# Appendix A. Refraction in the Nelson–Riley and Cohen extrapolations

## A.1 Where the assumption enters

A cubic specimen of lattice parameter $a$ stands on the axis of a Debye–Scherrer camera of radius $R$. For the vacuum wavelength $\lambda$ and $N=h^2+k^2+l^2$, Bragg's law defines the angle $\theta$ by

$$\sin^2\theta=\frac{\lambda^2N}{4a^2}.\tag{1}$$

A line read at $\theta+\Delta\theta$ and inserted in (1) gives an apparent parameter whose relative error is, to first order,

$$\eta=\frac{\Delta a}{a}=-\cot\theta\,\Delta\theta.\tag{2}$$

Displacing the specimen by $p$ in the direction of the incident beam moves the diffracted ray sideways by $p\sin2\theta$. Then $\Delta\theta=-(p/2R)\sin2\theta$ and $\eta=(p/R)\cos^2\theta$. For the shift due to absorption we adopt the Nelson–Riley form, with a constant $K$ and $\theta$ in radians:

$$\eta=Kf(\theta),\qquad f(\theta)=\frac12\left(\frac{\cos^2\theta}{\sin\theta}+\frac{\cos^2\theta}{\theta}\right).\tag{3}$$

Both errors vanish at $\theta=\pi/2$. When either describes the camera, the apparent parameter plotted against the corresponding function is a straight line with intercept $a$.

Cohen's method uses the fact that an error $\eta$ changes $\sin^2\theta$ by $-2\eta\sin^2\theta$. Let $y_i$ be the squared sine of the angle read for line $i$, and let $x_i=\lambda_i^2N_i/4$, so that each component of a resolved doublet carries its own wavelength. Then

$$y_i=Ax_i+Dg_i,\qquad A=\frac1{a^2},\quad D=-\frac K2,\quad g_i=4f(\theta_i)\sin^2\theta_i.\tag{4}$$

For a $\cos^2\theta$ error the drift function becomes $g=\sin^22\theta$; below we use (3). With equal weights and the notation $S_{xg}=\sum_i x_ig_i$, least squares gives the normal equations

$$S_{xx}A+S_{xg}D=S_{xy},\qquad S_{xg}A+S_{gg}D=S_{gy}.\tag{5}$$

The assumption examined here enters at (1): the refractive index is taken as $n=1$, so that the wave keeps its vacuum wavelength inside the specimen and crosses the surface undeflected.

## A.2 The shift at one surface element

Let the electrons, of number density $n_e$, respond as free charges. At the X-ray angular frequency $\omega=2\pi c/\lambda$ the index obeys $n^2=1-n_ee^2/(\varepsilon_0m_e\omega^2)$. To first order,

$$n=1-\delta,\qquad \delta=\frac{r_e\lambda^2n_e}{2\pi},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2}.\tag{6}$$

We take the specimen to be a dense, smooth wire of small, randomly oriented grains that scatter kinematically. It is bathed in a uniform parallel beam and observed in the plane normal to its axis. Absorption is included as an attenuation coefficient $\mu$, and reflection at the surface is omitted. The depth $1/\mu$ is taken to be much smaller than the wire radius, so that a ray enters and leaves through the same tangent plane.

Refraction then acts twice. First, the internal wavelength is $\lambda/n$. The internal Bragg angle obeys $\sin\theta'=\sin\theta/n$, or

$$\theta'=\theta+\delta\tan\theta.$$

Second, the rays bend at the surface. Let $\varphi$ and $\chi$ be the external glancing angles of entry and exit, each between $0$ and $\pi$, whose sum is the observed scattering angle. Snell's law, $\cos\varphi=n\cos\varphi'$, gives $\varphi'=\varphi-\delta\cot\varphi$, and likewise for $\chi$. These expansions require $\delta$ to be small compared with $\cos^2\theta$, $\sin^2\varphi$ and $\sin^2\chi$. The internal angles satisfy $\varphi'+\chi'=2\theta'$, whence

$$\Delta\theta=\delta\left[\tan\theta+\tfrac12(\cot\varphi+\cot\chi)\right].\tag{7}$$

In terms already of order $\delta$ we may put $\varphi=\theta+u$ and $\chi=\theta-u$. Then $\sin\varphi\sin\chi=\cos^2u-\cos^2\theta$ and $\cot\varphi+\cot\chi=\sin2\theta/(\sin\varphi\sin\chi)$, and (2) turns (7) into

$$\eta(u)=-\delta\left[1+\frac{\cos^2\theta}{\cos^2u-\cos^2\theta}\right]=-\frac{\delta\cos^2u}{\cos^2u-\cos^2\theta}.\tag{8}$$

The first term in the bracket comes from the change of wavelength. It is independent of angle because the factor $\tan\theta$ in (7) cancels the factor $\cot\theta$ in (2), on which the extrapolation relies.

## A.3 The average over the wire

We define the position of a line by its centroid and add the first-order shifts due to refraction and to the camera. The surface elements that are both illuminated and visible have $|u|<\theta$, and arc length along the surface is proportional to $u$. Integration over the depth $z$ gives each element the weight

$$w(u)=\int_0^\infty \exp\left[-\mu z\left(\frac1{\sin\varphi}+\frac1{\sin\chi}\right)\right]dz=\frac1\mu\,\frac{\cos^2u-\cos^2\theta}{2\sin\theta\cos u}.\tag{9}$$

The zeros of $w$ at $u=\pm\theta$ cancel the poles of (8), leaving $w\eta$ proportional to $\cos u$. The mean of the first-order shift is therefore finite:

$$\bar\eta=-\delta\,\frac{\int_{-\theta}^{\theta}\cos u\,du}{\int_{-\theta}^{\theta}\left(\cos u-\cos^2\theta/\cos u\right)du}=-\delta\,G(\theta),$$

$$G(\theta)=\frac{\sin\theta}{\sin\theta-\cos^2\theta\,\operatorname{artanh}(\sin\theta)}.\tag{10}$$

Both $\mu$ and the wire radius have dropped out. For small $\epsilon=\pi/2-\theta$ the leading terms are

$$G\simeq1+\epsilon^2\ln\frac2\epsilon,\qquad f\simeq\left(\frac12+\frac1\pi\right)\epsilon^2.$$

Thus $\bar\eta$ tends to $-\delta$ where the camera errors tend to zero. Because of the logarithm, $G-1$ is not proportional to $f$, and the intercept of a fit depends on the lines included.

## A.4 Passage through the normal equations

Additional errors $\eta_i$ change the data by $\Delta y_i=-2\eta_iAx_i$. Their effect on $g_i$ is multiplied by $D$ and is of second order. Solving (5) for $\Delta A$ and using $\Delta a/a=-\tfrac12\,\Delta A/A$, we find the error of the fitted parameter:

$$\eta_{\rm fit}=\sum_ic_i\eta_i,\qquad c_i=\frac{x_i\,(S_{gg}x_i-S_{xg}g_i)}{S_{xx}S_{gg}-S_{xg}^2}.\tag{11}$$

The drift constant changes by

$$\Delta K=-2\Delta D=4\sum_i\eta_i\sin^2\theta_i\,\frac{S_{xx}g_i-S_{xg}x_i}{S_{xx}S_{gg}-S_{xg}^2}.\tag{12}$$

Direct summation gives $\sum_ic_i=1$. Since $x_if(\theta_i)$ is proportional to $g_i$, it also gives $\sum_ic_if(\theta_i)=0$. The fit therefore removes an error proportional to $f$ and passes a constant error unchanged.

Let $\delta_1$ be the decrement at the wavelength $\lambda_1$ of the $K\alpha_1$ component. Inserting (10) in (11), with $\delta\propto\lambda^2$, yields the first correction to the extrapolated parameter:

$$\boxed{\,a=a_{\rm fit}\,(1+\Gamma\delta_1),\qquad \Gamma=\sum_ic_i\left(\frac{\lambda_i}{\lambda_1}\right)^2G(\theta_i)\,}\tag{13}$$

Here $\lambda_i$ in the sum is the wavelength of the component to which line $i$ belongs.

## A.5 Size for a model tungsten wire

The model has an assumed body-centred cubic cell with $a$ = 3.16 Å, containing two atoms of 74 electrons each, all treated as free. The assumed wavelengths of the resolved $K\alpha_1$ and $K\alpha_2$ components are 1.540 Å and 1.544 Å. All results below belong to this model.

Equation (6) gives decrements of 49.9 and 50.1 parts per million (ppm) for the two components. The reflections with $h+k+l$ even and $\theta>\pi/4$ have $N=10$, 12, 14 and 16, and supply eight lines.

| Line | $\theta$ (degrees) | $f$ | $G$ | $\bar\eta$ (ppm) | $c_i$ |
|---|---|---|---|---|---|
| 310, $\alpha_1$ | 50.40 | 0.495 | 2.168 | -108.1 | -0.100 |
| 310, $\alpha_2$ | 50.58 | 0.489 | 2.154 | -108.0 | -0.098 |
| 222, $\alpha_1$ | 57.58 | 0.313 | 1.726 | -86.1 | 0.006 |
| 222, $\alpha_2$ | 57.81 | 0.308 | 1.715 | -86.0 | 0.010 |
| 321, $\alpha_1$ | 65.75 | 0.166 | 1.398 | -69.7 | 0.174 |
| 321, $\alpha_2$ | 66.08 | 0.161 | 1.387 | -69.6 | 0.182 |
| 400, $\alpha_1$ | 77.08 | 0.044 | 1.126 | -56.2 | 0.408 |
| 400, $\alpha_2$ | 77.75 | 0.040 | 1.115 | -55.9 | 0.419 |

These entries give $\Gamma$ = 1.022. The uncorrected fit returns 3.15984 Å, which is too small by 51.0 ppm, or 1.61 × 10⁻⁴ Å. Multiplying the fitted value by $1+\delta_1$, which amounts to setting $\Gamma=1$, leaves an error of magnitude 1.1 ppm.

For comparison, assume independent reading errors in $\theta$ with a standard deviation $\sigma$ of 0.005 degrees. By (2) and (11), with $\sigma$ in radians, the relative standard error of the fitted parameter is

$$\frac{\sigma_a}{a}=\sigma\left(\sum_ic_i^2\cot^2\theta_i\right)^{1/2},$$

which equals 18.1 ppm. The refraction bias is 2.8 times as large.

The residuals of the fit do not reveal this bias. The drift term takes up most of the angular variation of $\bar\eta$ through a change $\Delta K$ of -115 ppm. What remains corresponds to angular residuals $-\tan\theta_i\,[\bar\eta_i-\eta_{\rm fit}-\Delta K f(\theta_i)]$. Their root mean square is 5.2 × 10⁻⁵ degrees, less than a tenth of $\sigma$.

Where does the extrapolation lead if refraction is the only error? The plot shows the shifts $\bar\eta_i$ of the eight lines of the model wire against $f(\theta_i)$, together with the fitted line $\eta_{\rm fit}+\Delta K f$. The points, in four close pairs, lie almost on a straight line, just as an absorption error would, but the line meets $f=0$ at -51.0 ppm instead of zero.

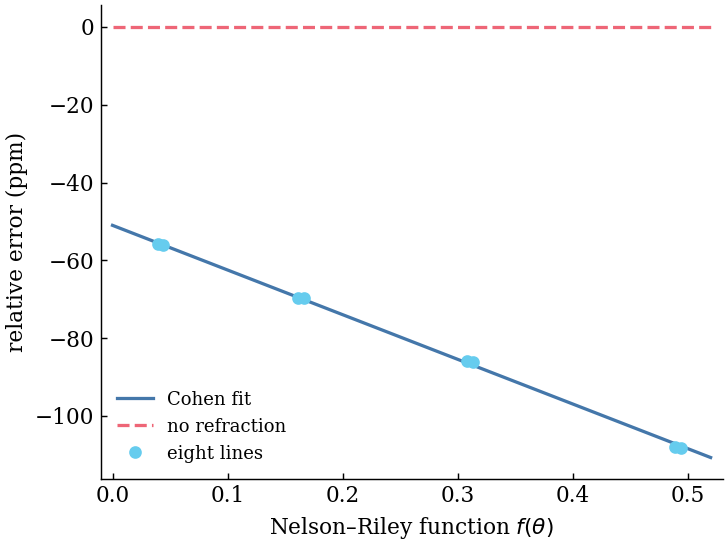

Comparing the doublet components does not reveal it either. Refraction separates the apparent parameters of the two 400 lines by 0.26 ppm, whereas the reading error of the $\alpha_1$ line alone is 20 ppm. At this reading precision the eight lines are consistent with (4) and still give a parameter that is too small, so the factor $1+\Gamma\delta_1$ has to be calculated from the electron density and applied to the fitted value.